\section{Distributed base impedance and ac emitter crowding}

The base current of a bipolar transistor enters at the edge of the emitter finger and flows sideways through the thin base while it leaks into the junctions above and below. The lateral resistance and the junction admittance are therefore interleaved along the width of the finger. This section derives the input impedance of that structure, its low- and high-frequency limits, and the width of the finger that is driven.

\subsection{Premises and conventions}

The emitter finger has width $W$ and length $L$. The coordinate $x$ runs from the edge next to the single base contact, $x=0$, to the far edge, $x=W$. The premises are as follows.

\begin{enumerate}
\item Signals are small and have the time dependence $e^{+j\omega t}$ with $\omega>0$. Voltages and currents are peak phasors.
\item The base is thin enough to be described by a single voltage $V(x)$ at each $x$, and nothing varies along $L$. Its sheet resistance $R_s$ is uniform.
\item Emitter and collector are at ac ground. The base is connected to ac ground by a uniform admittance per area
\begin{equation}
y=g_0+j\omega c,\qquad g_0\ge 0,\quad c>0 .
\label{eq:y}
\end{equation}
\item No current leaves the base through the far edge.
\item The base contact and the base region outside the emitter are excluded.
\end{enumerate}

Let $I(x)$ be the lateral base current in the direction of increasing $x$, with $I_0=I(0)$ and $V_0=V(0)$. The quantity sought is $Z_{\mathrm{in}}=V_0/I_0$.

\subsection{Line equations and their solution}

A slice of width $dx$ has the series resistance $R_s\,dx/L$ and the shunt admittance $yL\,dx$. Ohm's law and charge conservation give
\begin{equation}
\frac{dV}{dx}=-\frac{R_s}{L}\,I,\qquad
\frac{dI}{dx}=-yL\,V .
\label{eq:line}
\end{equation}
Differentiating the first equation and inserting the second yields
\begin{equation}
\frac{d^2V}{dx^2}=\gamma^2V,\qquad \gamma=\sqrt{R_s y},\quad \operatorname{Re}\gamma>0 .
\label{eq:wave}
\end{equation}
The general solution is a combination of $\cosh\gamma(W-x)$ and $\sinh\gamma(W-x)$. The condition $I(W)=0$ means $V'(W)=0$, which removes the $\sinh$ term. Hence
\begin{equation}
V(x)=V_0\,\frac{\cosh\gamma(W-x)}{\cosh\gamma W}.
\label{eq:V}
\end{equation}
The denominator could vanish only if $\gamma^2W^2$ were real and negative. This is excluded, because $\operatorname{Re}\gamma^2=R_sg_0\ge0$.

From the first of Eqs.~\eqref{eq:line},
\begin{equation}
I(x)=-\frac{L}{R_s}\frac{dV}{dx}
=\frac{\gamma L}{R_s}\,V_0\,\frac{\sinh\gamma(W-x)}{\cosh\gamma W}.
\label{eq:I}
\end{equation}
Setting $x=0$ and dividing $V_0$ by $I_0$ gives
\begin{equation}
\boxed{\,Z_{\mathrm{in}}=\frac{R_s}{\gamma L}\coth\gamma W\,}
\label{eq:Z}
\end{equation}
The impedance depends on the dimensionless number $\theta=\gamma W$ and on the resistance $R_sW/L$, since $Z_{\mathrm{in}}=(R_sW/L)\,\coth\theta/\theta$.

\subsection{Separation of junction and base impedance}

An expansion in cosines separates the impedance of the uniformly driven junction from the contribution of the base. Define
\begin{equation}
a_n=\int_0^W V(x)\cos\frac{n\pi x}{W}\,dx,\qquad n=0,1,2,\dots
\end{equation}
Multiply Eq.~\eqref{eq:wave} by $\cos(n\pi x/W)$ and integrate by parts twice. The derivative of the cosine vanishes at both edges, $V'(W)=0$, and $V'(0)=-R_sI_0/L$, so that
\begin{equation}
\gamma^2a_n=\frac{R_sI_0}{L}-\frac{n^2\pi^2}{W^2}\,a_n
\quad\Longrightarrow\quad
a_n=\frac{R_sI_0}{L}\,\frac{1}{\gamma^2+n^2\pi^2/W^2}.
\end{equation}
The even periodic continuation of $V$ is continuous and piecewise smooth. Its Fourier series therefore converges to $V$ at every point, including $x=0$:
\begin{equation}
V_0=\frac{a_0}{W}+\frac{2}{W}\sum_{n=1}^{\infty}a_n .
\end{equation}
Division by $I_0$, together with $\gamma^2=R_sy$, gives
\begin{equation}
Z_{\mathrm{in}}=\frac{1}{yWL}+Z_b,\qquad
Z_b=\frac{2R_sW}{L}\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2+\theta^2}.
\label{eq:modes}
\end{equation}
The first term is the impedance of the whole junction area driven by one common voltage. The second term, $Z_b$, is the distributed base impedance.

Write $\theta^2=a+jb$ with $a=R_sW^2g_0\ge0$ and $b=\omega R_scW^2>0$. Each term of the sum is then
\begin{equation}
\frac{1}{n^2\pi^2+\theta^2}
=\frac{n^2\pi^2+a-jb}{(n^2\pi^2+a)^2+b^2}.
\label{eq:term}
\end{equation}
Its real part is positive and smaller than $1/(n^2\pi^2)$, and its imaginary part is negative. With $\sum n^{-2}=\pi^2/6$ it follows that
\begin{equation}
0<\operatorname{Re}Z_b<\frac{R_sW}{3L},\qquad \operatorname{Im}Z_b<0 .
\label{eq:ineq}
\end{equation}
The base impedance is thus capacitive, and its resistive part lies below $R_sW/(3L)$.

\subsection{Narrow finger or low frequency}

Subtracting $1/(n^2\pi^2)$ from each term of Eq.~\eqref{eq:modes} and adding it back gives
\begin{equation}
Z_b=\frac{R_sW}{3L}
-\frac{2R_sW}{L}\,\theta^2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2\,(n^2\pi^2+\theta^2)} .
\label{eq:rest}
\end{equation}
Because $\operatorname{Re}\theta^2\ge0$, the modulus $|n^2\pi^2+\theta^2|$ is at least $n^2\pi^2$. With $\sum n^{-4}=\pi^4/90$ the remainder is bounded by
\begin{equation}
\left|Z_b-\frac{R_sW}{3L}\right|\le\frac{R_sW}{L}\,\frac{|\theta|^2}{45}.
\label{eq:bound}
\end{equation}
Relative to $R_sW/(3L)$, the error is at most $|\theta|^2/15$. For $|\theta|^2\ll 15$ this establishes
\begin{equation}
Z_{\mathrm{in}}\simeq\frac{1}{yWL}+\frac{R_sW}{3L}.
\label{eq:small}
\end{equation}

The factor $1/3$ follows independently from the dissipated power. As $\theta\to0$, the voltage in Eq.~\eqref{eq:V} becomes uniform, and the current in Eq.~\eqref{eq:I} falls linearly, $I(x)=I_0(1-x/W)$. The mean power dissipated in the base is
\begin{equation}
\frac12\int_0^W\frac{R_s}{L}|I_0|^2\left(1-\frac{x}{W}\right)^2dx
=\frac12|I_0|^2\,\frac{R_sW}{3L},
\end{equation}
which is the power in a series resistance $R_sW/(3L)$ carrying the full current $I_0$.

\subsection{Wide finger or high frequency}

Let $s=W\operatorname{Re}\gamma$. The phase of $y$ lies between 0 and $\pi/2$, so the phase of $\gamma$ lies between 0 and $\pi/4$, and
\begin{equation}
\frac{|\theta|}{\sqrt2}\le s\le|\theta| .
\label{eq:s}
\end{equation}
A large $|\theta|$ therefore implies a large $s$. From $\coth\theta-1=2/(e^{2\theta}-1)$ one obtains
\begin{equation}
|\coth\theta-1|\le\frac{2}{e^{2s}-1},
\end{equation}
which tends to zero. Consequently
\begin{equation}
Z_{\mathrm{in}}\to\frac{R_s}{\gamma L}=\frac1L\sqrt{\frac{R_s}{y}} .
\label{eq:large}
\end{equation}
This limit does not contain $W$: widening the finger further leaves the input impedance unchanged.

For the voltage, writing Eq.~\eqref{eq:V} in exponentials gives
\begin{equation}
\frac{V(x)}{V_0}-e^{-\gamma x}
=\frac{e^{-\gamma(2W-x)}-e^{-\gamma(2W+x)}}{1+e^{-2\gamma W}} .
\end{equation}
For $0\le x\le W$ both exponentials in the numerator have modulus at most $e^{-s}$, and the denominator has modulus at least $1-e^{-2s}$. The difference is thus at most $1/\sinh s$ in modulus and vanishes in the limit. The voltage amplitude then decays as $e^{-x/\delta}$ with
\begin{equation}
\delta=\frac{1}{\operatorname{Re}\gamma},\qquad
\frac{1}{|\gamma|}\le\delta\le\frac{\sqrt2}{|\gamma|}.
\label{eq:delta}
\end{equation}
Only a strip along the contacted edge, with a width of order $1/|\gamma|$, is driven. This is ac emitter crowding. For a purely capacitive junction, $g_0=0$, one has $\gamma=(1+j)\sqrt{\omega R_sc/2}$. The decay length is then $\delta=\sqrt{2/(\omega R_sc)}$, the upper end of the range in Eq.~\eqref{eq:delta}.

\subsection{Driven width and transconductance}

At any $\theta$ a complex equivalent width can be defined by
\begin{equation}
w=\frac{1}{V_0}\int_0^WV(x)\,dx=\frac{\tanh\gamma W}{\gamma}.
\label{eq:w}
\end{equation}
Integrating the second of Eqs.~\eqref{eq:line} over the finger gives $I_0=yLwV_0$, and hence $Z_{\mathrm{in}}=1/(yLw)$. The finger draws the same current as a junction of width $w$ driven by the full voltage $V_0$. For small $|\theta|$, $w\to W$; for large $|\theta|$, $|w|\to1/|\gamma|$.

Suppose that the emitter injects the electron current $g_mV(x)$ per area, with uniform $g_m$. The total injected current is
\begin{equation}
I_n=g_mL\int_0^WV\,dx=g_mWL\,\frac{\tanh\theta}{\theta}\,V_0 ,
\qquad \frac{I_n}{I_0}=\frac{g_m}{y}.
\label{eq:gm}
\end{equation}
Crowding thus multiplies the transconductance referred to the edge voltage $V_0$ by $\tanh\theta/\theta$. The ratio of injected current to base current contains neither $R_s$ nor $W$, because both currents are proportional to the same integral of $V$.

\subsection{Illustration: a GaAs power HBT finger}

Consider a finger of width $W=2\ \mu\mathrm{m}$ at $f=30$ GHz and $T=300$ K. The model assumes a finger length $L=20\ \mu\mathrm{m}$, a base sheet resistance $R_s=250\ \Omega$ per square and a collector current density $J=0.2\ \mathrm{mA}/\mu\mathrm{m}^2$. It also assumes a dc current gain $\beta=100$ and a charge-storage time $\tau=2$ ps.

The injected current is taken to vary as $e^{q_eV/k_BT}$, where $q_e$ is the elementary charge. The base recombination current is $J/\beta$, and the stored charge per area follows the voltage quasi-statically as $\tau J$. Two depletion layers with assumed thicknesses $d_e=60$ nm (emitter side) and $d_c=700$ nm (collector side) add their capacitances, because emitter and collector are both at ac ground. Both layers are assigned the static dielectric constant of GaAs, $\varepsilon_r=12.87$ at 300 K (compiled value, Rakita 2019); for the emitter side this is an assumption of the model. Then
\begin{equation}
g_m=\frac{q_eJ}{k_BT},\qquad g_0=\frac{g_m}{\beta},\qquad
c=g_m\tau+\varepsilon_r\varepsilon_0\left(\frac1{d_e}+\frac1{d_c}\right).
\end{equation}

The premise of a uniform $y$ requires a nearly uniform bias. With uniform injection, the dc base current at $x$ is $(J/\beta)L(W-x)$, and the dc voltage drop across the finger is
\begin{equation}
\frac{R_s}{L}\int_0^W\frac{J}{\beta}L(W-x)\,dx=\frac{R_sJW^2}{2\beta}
=1\ \mathrm{mV}.
\end{equation}
This is less than a tenth of the thermal voltage $k_BT/q_e=25.9$ mV.

The ac parameter is
\begin{equation}
\theta^2=R_sW^2(g_0+j\omega c)=0.0774+j\,3.31,\qquad |\theta|=1.82 .
\end{equation}
Equation~\eqref{eq:Z} and its two limiting forms give the following impedances.

\begin{center}
\begin{tabular}{lcc}
\hline
Expression & $\operatorname{Re}Z_{\mathrm{in}}$ ($\Omega$) & $-\operatorname{Im}Z_{\mathrm{in}}$ ($\Omega$)\\
\hline
Distributed, Eq.~\eqref{eq:Z} & 7.96 & 9.20\\
Low-frequency form, Eq.~\eqref{eq:small} & 8.51 & 7.56\\
Edge-strip form, Eq.~\eqref{eq:large} & 9.84 & 9.61\\
\hline
\end{tabular}
\end{center}

Subtracting $1/(yWL)$ from the distributed result leaves the base impedance
\begin{equation}
Z_b=(7.78-j\,1.64)\ \Omega ,
\end{equation}
whereas $R_sW/(3L)=8.33\ \Omega$. The relative deviation $|Z_b-R_sW/(3L)|/[R_sW/(3L)]$ is 0.208, within the bound $|\theta|^2/15=0.220$ of Eq.~\eqref{eq:bound}.

The passage from the low-frequency form, Eq.~\eqref{eq:small}, to the edge-strip form, Eq.~\eqref{eq:large}, is shown by plotting $\operatorname{Re}Z_{\mathrm{in}}$ against frequency for the finger with $W=2\ \mu\mathrm{m}$, $L=20\ \mu\mathrm{m}$ and $R_s=250\ \Omega$ per square, with $g_0$ and $c$ held at their values in this model. The distributed result follows the low-frequency form at first, then falls below its plateau and joins the edge-strip form. The tabulated frequency of 30 GHz lies in the transition, where neither limiting form coincides with the distributed result.

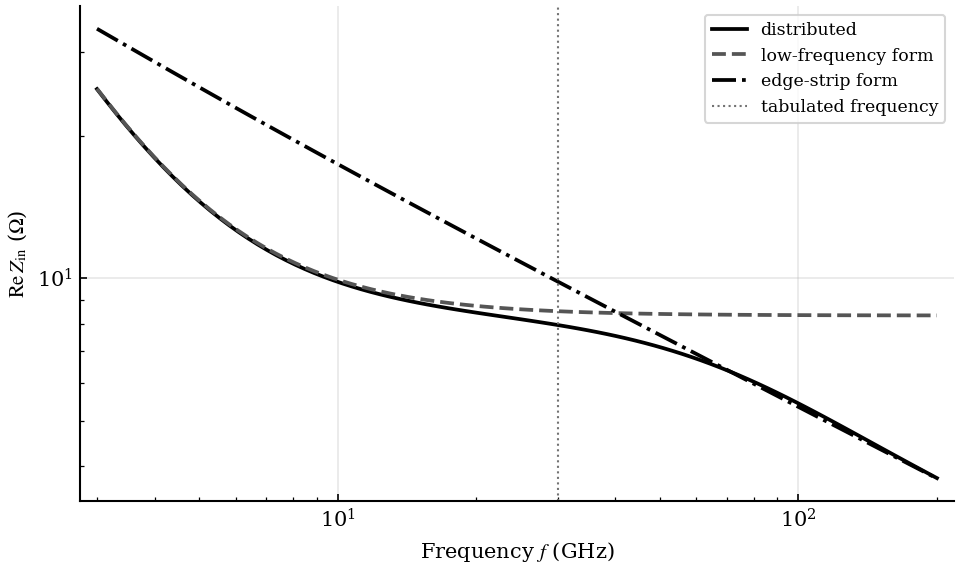

The lengths are $1/|\gamma|=1.10\ \mu\mathrm{m}$ and $\delta=1.54\ \mu\mathrm{m}$, both shorter than the finger width. The voltage amplitude at the far edge is $1/|\cosh\theta|=0.580$ of that at the contacted edge. The equivalent width has the modulus $|w|=1.24\ \mu\mathrm{m}$, so the transconductance referred to $V_0$ is reduced in magnitude to 0.622 of its uncrowded value. In this model, the assumed finger at 30 GHz has both a complex base impedance and a nonuniformly driven emitter.